\section*{Where does the $\ln 2$ in the energy of the strongly repulsive Gaudin--Yang gas come from?}

\textbf{Question.} I have $N$ spin-$\tfrac12$ fermions of mass $m$ on a ring of length $L$, with a contact repulsion:
\begin{equation}\label{H}
H=\frac{\hbar^2}{2m}\Big[-\sum_j\partial_{x_j}^2+2c\sum_{i<j}\delta(x_i-x_j)\Big],\qquad c>0 .
\end{equation}
Let $n=N/L$ and $\gamma=c/n$. How does the two-body problem lead to two nested sets of Bethe equations, and how do these give the factor $1-4\ln2/\gamma$ in the ground-state energy of the balanced gas? What does that mean in numbers for two-component $^6$Li in one-dimensional tubes?

\bigskip
\textbf{Answer.} The derivation splits into six problems. Throughout, the wave function is a vector in the space of $N$ spins, antisymmetric under the joint exchange of positions and spins. The operator $P_{ij}$ exchanges spins $i$ and $j$ and leaves the positions alone. There are $M$ down spins, and balanced means $M=N/2$. Between contacts we seek a superposition of the plane waves obtained by permuting $N$ distinct wave numbers $k_j$, so that $E=(\hbar^2/2m)\sum_jk_j^2$.

\subsection*{Problem 1. The two-body matrix}

For two particles, let $\chi_<$ and $\chi_>$ be the spin amplitudes of $e^{i(k_1x_1+k_2x_2)}$ in the regions $x_1<x_2$ and $x_1>x_2$. Find the matrix $S$ in $\chi_<=S\chi_>$.

\textbf{Solution.} With $P=P_{12}$, antisymmetry fixes the amplitude of the exchanged wave:
\begin{equation}
\psi=\begin{cases}
\chi_<\,e^{i(k_1x_1+k_2x_2)}-P\chi_>\,e^{i(k_2x_1+k_1x_2)},&x_1<x_2,\\
\chi_>\,e^{i(k_1x_1+k_2x_2)}-P\chi_<\,e^{i(k_2x_1+k_1x_2)},&x_1>x_2.
\end{cases}
\end{equation}
In the coordinate $x=x_1-x_2$, the relative part of the bracket in \eqref{H} is $-2\partial_x^2+2c\,\delta(x)$. Hence $\psi$ is continuous at $x=0$ and $\partial_x\psi$ jumps by $c\psi$. With $k=k_1-k_2$ these conditions read
\begin{equation}
(1+P)(\chi_>-\chi_<)=0,\qquad \frac{ik}{2}(1-P)(\chi_>-\chi_<)=c\,(\chi_<-P\chi_>).
\end{equation}
A triplet ($P=1$) has $\chi_<=\chi_>$. A singlet ($P=-1$) has $\chi_<=\chi_>(k+ic)/(k-ic)$. Both cases are contained in
\begin{equation}\label{S}
S_{12}(k)=\frac{k-icP_{12}}{k-ic}.
\end{equation}
In this convention $S_{ij}(k_i-k_j)$ carries particle $i$ from the right of particle $j$ to its left.

\subsection*{Problem 2. Many particles}

Show that \eqref{S} assigns a consistent amplitude to each ordering of $N$ particles, and impose periodicity.

\textbf{Solution.} Any ordering is reached by exchanges of neighbours. By the defining relations of the permutation group, the result is independent of the route if three conditions hold: matrices of disjoint pairs commute, $S_{ij}(k)S_{ij}(-k)=1$, and the Yang--Baxter equation
\begin{equation}\label{YB}
S_{12}(u)\,S_{13}(u+v)\,S_{23}(v)=S_{23}(v)\,S_{13}(u+v)\,S_{12}(u)
\end{equation}
is satisfied. The first holds because the matrices act on different spins, and the second follows from $P_{ij}^2=1$.

In \eqref{YB} the denominators agree, so expand the numerators in powers of $-ic$. Orders zero and one contain no products of exchanges and agree. Put $Q=P_{12}P_{13}=P_{23}P_{12}=P_{13}P_{23}$. At order two both sides give $(u+v)(Q+Q^{-1})$, and at order three both give $P_{13}$. This proves \eqref{YB}.

Let $\chi$ be the amplitude of $e^{i\sum_jk_jx_j}$ for $x_1<\dots<x_N$. Equality of $\psi$ at $x_j=0$ and $x_j=L$ makes the amplitude with $j$ leftmost equal to $e^{ik_jL}$ times that with $j$ rightmost. Writing $S_{jl}=S_{jl}(k_j-k_l)$ and relating both amplitudes to $\chi$ gives
\begin{equation}\label{per}
e^{ik_jL}\chi=S_{j,j+1}\cdots S_{jN}\,S_{j1}\cdots S_{j,j-1}\,\chi,\qquad j=1,\dots,N.
\end{equation}

\subsection*{Problem 3. The nested ansatz}

Solve the $N$ spin eigenvalue problems \eqref{per} together.

\textbf{Solution.} Add an auxiliary spin $0$ and define, as a matrix in its space,
\begin{equation}
T_0(u)=S_{01}(u-k_1)\cdots S_{0N}(u-k_N)=\begin{pmatrix}A(u)&B(u)\\ C(u)&D(u)\end{pmatrix}.
\end{equation}
Since $S_{0j}(0)=P_{0j}$, the trace $A(u)+D(u)$ at $u=k_j$ is the operator in \eqref{per}. It therefore suffices to find an eigenvector of $A(u)+D(u)$ that is independent of $u$.

With a second auxiliary spin $0'$, applying \eqref{YB} once for each particle gives
\begin{equation}
S_{00'}(u-v)\,T_0(u)\,T_{0'}(v)=T_{0'}(v)\,T_0(u)\,S_{00'}(u-v).
\end{equation}
Its entries include $[B(u),B(v)]=0$ and
\begin{equation}\label{comm}
\begin{aligned}
A(u)B(v)&=\frac{u-v+ic}{u-v}\,B(v)A(u)-\frac{ic}{u-v}\,B(u)A(v),\\
D(u)B(v)&=\frac{u-v-ic}{u-v}\,B(v)D(u)+\frac{ic}{u-v}\,B(u)D(v).
\end{aligned}
\end{equation}
On the all-up state $|{\Uparrow}\rangle$ each factor of $T_0$ is triangular, so $A$ has eigenvalue $1$ and $D$ has eigenvalue $d(u)=\prod_j(u-k_j)/(u-k_j-ic)$. Each $B$ turns one spin down. The second, nested ansatz is
\begin{equation}
\chi=B(v_1)\cdots B(v_M)\,|{\Uparrow}\rangle ,
\end{equation}
with distinct finite $v_a$ for which $\chi\neq0$. Move $A+D$ to the right with \eqref{comm}. The first terms reproduce $\chi$ with the factor
\begin{equation}
\tau(u)=\prod_a\frac{u-v_a+ic}{u-v_a}+d(u)\prod_a\frac{u-v_a-ic}{u-v_a}.
\end{equation}
In each remaining term some $B(v_a)$ is replaced by $B(u)$. Because the $B$'s commute, we may put $B(v_a)$ first and read off its coefficient:
\begin{equation}
-\frac{ic}{u-v_a}\Big[\prod_{b\ne a}\frac{v_a-v_b+ic}{v_a-v_b}-d(v_a)\prod_{b\ne a}\frac{v_a-v_b-ic}{v_a-v_b}\Big].
\end{equation}
We require these brackets to vanish. Since $d(k_j)=0$, the condition $e^{ik_jL}=\tau(k_j)$ retains the first product of $\tau$. With spin rapidities $\Lambda_a=v_a-ic/2$, the two conditions become the nested Bethe equations
\begin{equation}\label{charge}
e^{ik_jL}=\prod_{a=1}^M\frac{k_j-\Lambda_a+ic/2}{k_j-\Lambda_a-ic/2},
\end{equation}
\begin{equation}\label{spin}
\prod_{j=1}^N\frac{\Lambda_a-k_j+ic/2}{\Lambda_a-k_j-ic/2}=\prod_{b\ne a}\frac{\Lambda_a-\Lambda_b+ic}{\Lambda_a-\Lambda_b-ic}.
\end{equation}

\subsection*{Problem 4. Strong repulsion}

Expand the ground-state energy in $1/\gamma$ at fixed $N$, taking $M=N/2$ odd.

\textbf{Solution.} Put $\Lambda_a=c\lambda_a$ and let $k_j/c\to0$. Equation \eqref{spin} becomes
\begin{equation}
\Big(\frac{\lambda_a+i/2}{\lambda_a-i/2}\Big)^N=\prod_{b\ne a}\frac{\lambda_a-\lambda_b+i}{\lambda_a-\lambda_b-i}.
\end{equation}
These are Bethe's equations for the Heisenberg ring of $N$ spins. By his solution, the roots give an eigenstate of $\sum_l(1-P_{l,l+1})$ with eigenvalue
\begin{equation}
W=\sum_a\frac1{\lambda_a^2+1/4}.
\end{equation}
The logarithmic derivative of the right side of \eqref{charge} at $k_j=0$ is $-iW/c$. To first order the wave numbers are thus spaced as on a ring of length $L+W/c$, and the energy is lowest for the largest $W$. That is the antiferromagnetic ground state of the spin ring. By the theorem of Yang and Yang for even $N$, it has $N/2$ real roots, symmetric about zero, with consecutive quantum numbers.

Define $\theta(x)=2\arctan2x$, so that $(x+i/2)/(x-i/2)=-e^{-i\theta(x)}$. The logarithms of \eqref{charge} and \eqref{spin} are
\begin{equation}\label{logs}
\begin{aligned}
k_jL&=2\pi I_j-\sum_a\theta\Big(\frac{k_j}{c}-\lambda_a\Big),\\
\sum_j\theta\Big(\lambda_a-\frac{k_j}{c}\Big)&=2\pi J_a+\sum_b\theta\Big(\frac{\lambda_a-\lambda_b}{2}\Big).
\end{aligned}
\end{equation}
For odd $M$ the $I_j$ are half-odd integers and the $J_a$ are integers. The energy is least for $I_j=-(N-1)/2,\dots,(N-1)/2$, which makes the $k_j$ symmetric about zero.

Expand both lines in $k_j/c$. In the first, the even orders cancel between $\lambda_a$ and $-\lambda_a$, and $\theta'(\lambda)=1/(\lambda^2+1/4)$ supplies the linear term. In the second, the linear term vanishes because $\sum_jk_j=0$, so the roots differ from their Heisenberg values by $O(\gamma^{-2})$. With $w=W/N$ evaluated at those values,
\begin{equation}\label{k}
k_j=\frac{2\pi I_j}{L\,(1+w/\gamma)}+O(\gamma^{-3}).
\end{equation}
Using $\sum_jI_j^2=N(N^2-1)/12$ gives
\begin{equation}\label{EN}
\frac EN=\varepsilon_\infty\Big(1-\frac1{N^2}\Big)\Big[\Big(1+\frac w\gamma\Big)^{-2}+O(\gamma^{-3})\Big],\qquad
\varepsilon_\infty=\frac{\hbar^2\pi^2n^2}{6m}.
\end{equation}

\subsection*{Problem 5. The logarithm}

Take $N\to\infty$ in the coefficients of \eqref{EN}.

\textbf{Solution.} Let $N\sigma(\lambda)\,d\lambda$ count the roots in $d\lambda$. Consecutive $J_a$ mean $dJ/d\lambda=N\sigma$. Differentiating the second line of \eqref{logs} at $k_j/c=0$ gives
\begin{equation}
\sigma(\lambda)+\int K_2(\lambda-\mu)\,\sigma(\mu)\,d\mu=K_1(\lambda),\qquad K_p(\lambda)=\frac1{2\pi}\,\frac{p}{\lambda^2+p^2/4}.
\end{equation}
Let the roots fill the real line, and use the transform $\tilde f(\omega)=\int e^{i\omega\lambda}f(\lambda)\,d\lambda$. Since $\tilde K_p=e^{-p|\omega|/2}$,
\begin{equation}
\tilde\sigma(\omega)=\frac{1}{2\cosh(\omega/2)},\qquad \sigma(\lambda)=\frac1{2\cosh\pi\lambda}.
\end{equation}
The filling is $M/N=\tilde\sigma(0)=1/2$, as balance requires. Parseval's theorem gives
\begin{equation}
w=2\pi\int K_1\sigma\,d\lambda=\int_{-\infty}^{\infty}\frac{e^{-|\omega|/2}\,d\omega}{2\cosh(\omega/2)}=2\int_0^\infty\frac{d\omega}{e^\omega+1}=2\ln2 .
\end{equation}
The ground state of the uniform balanced gas at $\gamma\gg1$ therefore has
\begin{equation}\label{result}
\boxed{\;\frac EN=\frac{\hbar^2\pi^2n^2}{6m}\Big[1-\frac{4\ln2}{\gamma}+\frac{12\ln^22}{\gamma^2}+O(\gamma^{-3})\Big]\;}
\end{equation}
For dimensionless spin operators $\mathbf s_l$ we have $P_{l,l+1}=2\,\mathbf s_l\cdot\mathbf s_{l+1}+\tfrac12$. The first-order shift $-2\varepsilon_\infty W/\gamma$ of $E$ is then the ground-state energy of
\begin{equation}
H_{\rm spin}=J_{\rm ex}\sum_l\Big(\mathbf s_l\cdot\mathbf s_{l+1}-\frac14\Big),\qquad J_{\rm ex}=\frac{4\varepsilon_\infty}{\gamma}.
\end{equation}
The $\ln2$ is that of this antiferromagnet, whose energy per bond is $-J_{\rm ex}\ln2$.

\subsection*{Problem 6. Lithium-6 in tubes}

Treat two equally populated internal states of $^6$Li, of mass 6.015 amu, as the two spins. Model the tubes as independent, long and uniform, at zero temperature, with harmonic transverse confinement. Assume a transverse frequency $\omega_\perp/2\pi$ of 200 kHz, a zero-range interaction with three-dimensional scattering length $a_s$ of 50 nm, and a mean spacing $1/n$ of 1000 nm. Find $\gamma$, the exchange constant and the energy per atom.

\textbf{Solution.} For atoms in the transverse ground state, with relative energies small compared with $2\hbar\omega_\perp$, Olshanii's formula gives the coupling
\begin{equation}
c=\frac{2a_s}{a_\perp^2}\Big[1+\frac{\zeta(1/2)}{\sqrt2}\,\frac{a_s}{a_\perp}\Big]^{-1},\qquad a_\perp=\sqrt{\frac{\hbar}{m\omega_\perp}},
\end{equation}
where $\zeta$ is the Riemann zeta function. The model has $a_\perp=91.7$ nm and $1/c=36.7$ nm, so $\gamma=27.3$.

By \eqref{k}, $|k_j|<\pi n$, so the relative energy $\hbar^2(k_i-k_j)^2/4m$ of a pair is below $6\varepsilon_\infty$. This bound is a fraction 0.041 of $2\hbar\omega_\perp$, which meets the low-energy condition.

To check the expansion at this $\gamma$, take $N=6$ and $M=3$, for which $w=1.434$. Solving \eqref{logs} numerically gives $E(\gamma)/E(\infty)=0.9032$, while \eqref{EN} gives 0.9025.

For the long tube, $\varepsilon_\infty/k_B=132.7$ nK and $J_{\rm ex}/k_B=19.5$ nK. The first-order term of \eqref{result} lowers the energy by 10.2\,\%, to
\begin{equation}
\frac{E}{Nk_B}=\frac{\varepsilon_\infty-J_{\rm ex}\ln2}{k_B}=119.2\ \text{nK}.
\end{equation}
The second-order term adds 1.0 nK, which brings the energy per atom of the model $^6$Li tube to $k_B\times120.2$ nK.

The plot below shows $E(\gamma)/E(\infty)$ against the mean spacing $1/n=\gamma/c$ at fixed $1/c=36.7$ nm, with the model tube marked at $\gamma=27.3$. For $N=6$ the numerical solution of \eqref{logs} stays close to \eqref{EN}, and all curves approach $1$ as the gas becomes more dilute. For the long tube, the first- and second-order forms of \eqref{result} separate toward smaller spacings, where the factor $1-4\ln2/\gamma$ alone overstates the lowering of the energy.

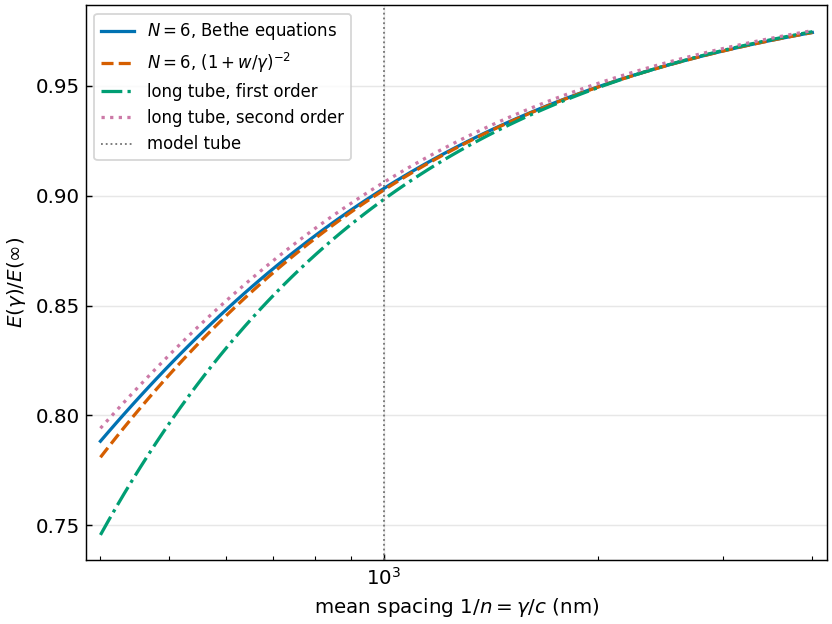

